# Hydroxyl occupancy and reach from the first anchored precursors

**Lecturer:** These data are made for the exercise. A small dose of Hf(NMe₂)₄ meets two model silica surfaces. The second is the first with each hydroxyl removed independently with probability 1/2. The fractions of anchored precursors held by a single bond are

$f_1 = 0.0017 \pm 0.0002$ and $f_2 = 0.128 \pm 0.004$,

with independent standard errors $\sigma_1$, $\sigma_2$. Find the first surface's hydroxyl occupancy $h$ and the number $z$ of neighbouring sites within reach.

**Student:** Not without a model.

**Lecturer:** Sites carry hydroxyls independently with probability $0<h<1$, and $z$ is the same throughout both surfaces. The first bond is equally likely at every hydroxyl. A second forms whenever a neighbour is hydroxylated; two is the maximum. Each bond releases one ligand as HNMe₂. The dose is so small that each precursor finds its neighbourhood unreacted. Single anchoring then requires $z$ empty neighbours, so $f_1=(1-h)^z$, and the mean number of ligands released is

$$n=f_1+2(1-f_1)=2-(1-h)^z.$$

**Student:** You dropped a factor $h$ for the first site.

**Lecturer:** We count anchored precursors, so that site is known to have been hydroxylated. Independence leaves its neighbours' probabilities unchanged.

**Student:** Still, $f_1$ fits $z=2$ with $h=0.96$ as well as $z=6$ with $h=0.65$.

**Lecturer:** The second surface separates them, since $f_2=(1-h/2)^z$. Define $y_i=-\ln f_i$, $a=-\ln(1-h)$ and $b=-\ln(1-h/2)$. Then

$$y_1=za,\qquad y_2=zb,\qquad \frac{y_1}{y_2}=\frac{a}{b}.$$

**Student:** That last equation could have several roots.

**Lecturer:** With primes for $h$-derivatives, $a'=1/(1-h)$, $b'=1/(2-h)$ and $(a/b)'=D/b^2$, where $D=a'b-ab'$. The product $(1-h)(2-h)D$ vanishes at $h=0$ and has derivative $a-b>0$, so $D>0$. Thus $a/b$ rises monotonically from 2 to infinity, and any ratio above 2 gives one root. Ours is 3.10, giving $h=0.789$ and $z=y_1/a=4.10$.

The number $z$ of neighbours that each surface requires is plotted against $h$, with $f_1=0.0017$ and $f_2=0.128$ held fixed. Every point on the first surface's curve fits $f_1$, including your two pairs with $z=2$ and $z=6$. The second surface's curve falls more gently and crosses it just once, at $h=0.789$ and $z=4.10$.

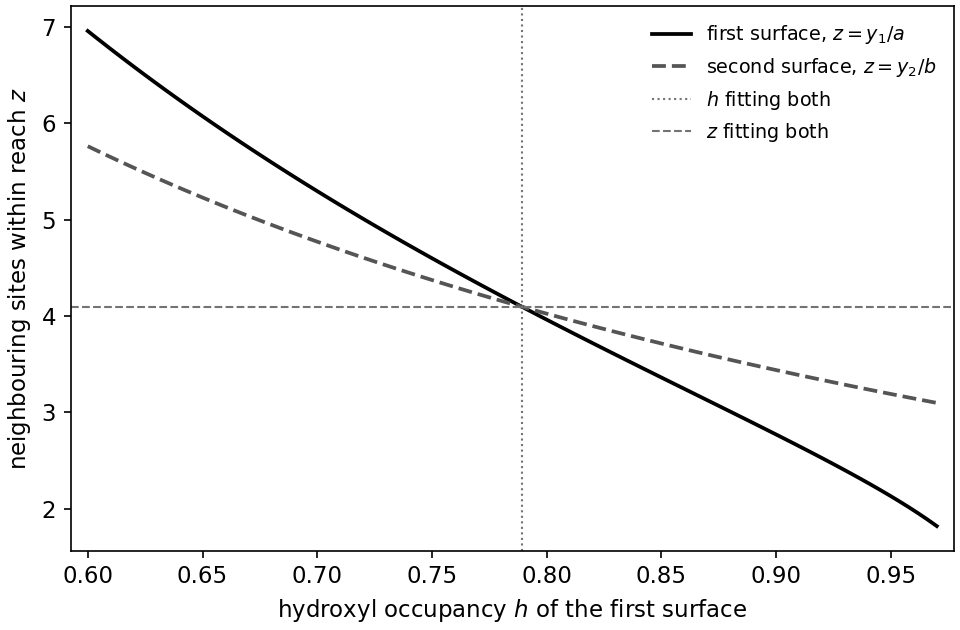

**Student:** A count of neighbours should be an integer.

**Lecturer:** Carry the errors through to first order:

$$\delta y_1=a\,\delta z+za'\,\delta h,\qquad \delta y_2=b\,\delta z+zb'\,\delta h.$$

Solving,

$$\delta h=\frac{b\,\delta y_1-a\,\delta y_2}{zD},\qquad \delta z=\frac{a'\,\delta y_2-b'\,\delta y_1}{D}.$$

Because $\delta y_i=-\delta f_i/f_i$, each $y_i$ has standard error $\epsilon_i=\sigma_i/f_i$. Independent contributions add in quadrature:

$$\sigma_h=\frac{\sqrt{b^2\epsilon_1^2+a^2\epsilon_2^2}}{zD}=0.017,$$

$$\sigma_z=\frac{\sqrt{b'^2\epsilon_1^2+a'^2\epsilon_2^2}}{D}=0.16.$$

So $z=4$ lies within one standard error, while 3 and 5 lie more than five away. Fixing $z=4$, the first surface gives

$$h=1-f_1^{1/4}=0.797,\qquad \sigma_h=\frac{(1-h)\,\epsilon_1}{4}=0.006.$$

These model parameters return $f_2=0.131$, within one standard error of the datum.

**Student:** Why not simply count released ligands?

**Lecturer:** Here $n=2-f_1=1.9983$, so $n$ and $f_1$ have the same absolute error. An assumed error of 0.01 in $n$ would exceed $f_1$ itself, leaving the reading compatible with $n=2$, the limit $h\to1$. To match our precision in $h$, you would need $n$ to within 0.0002.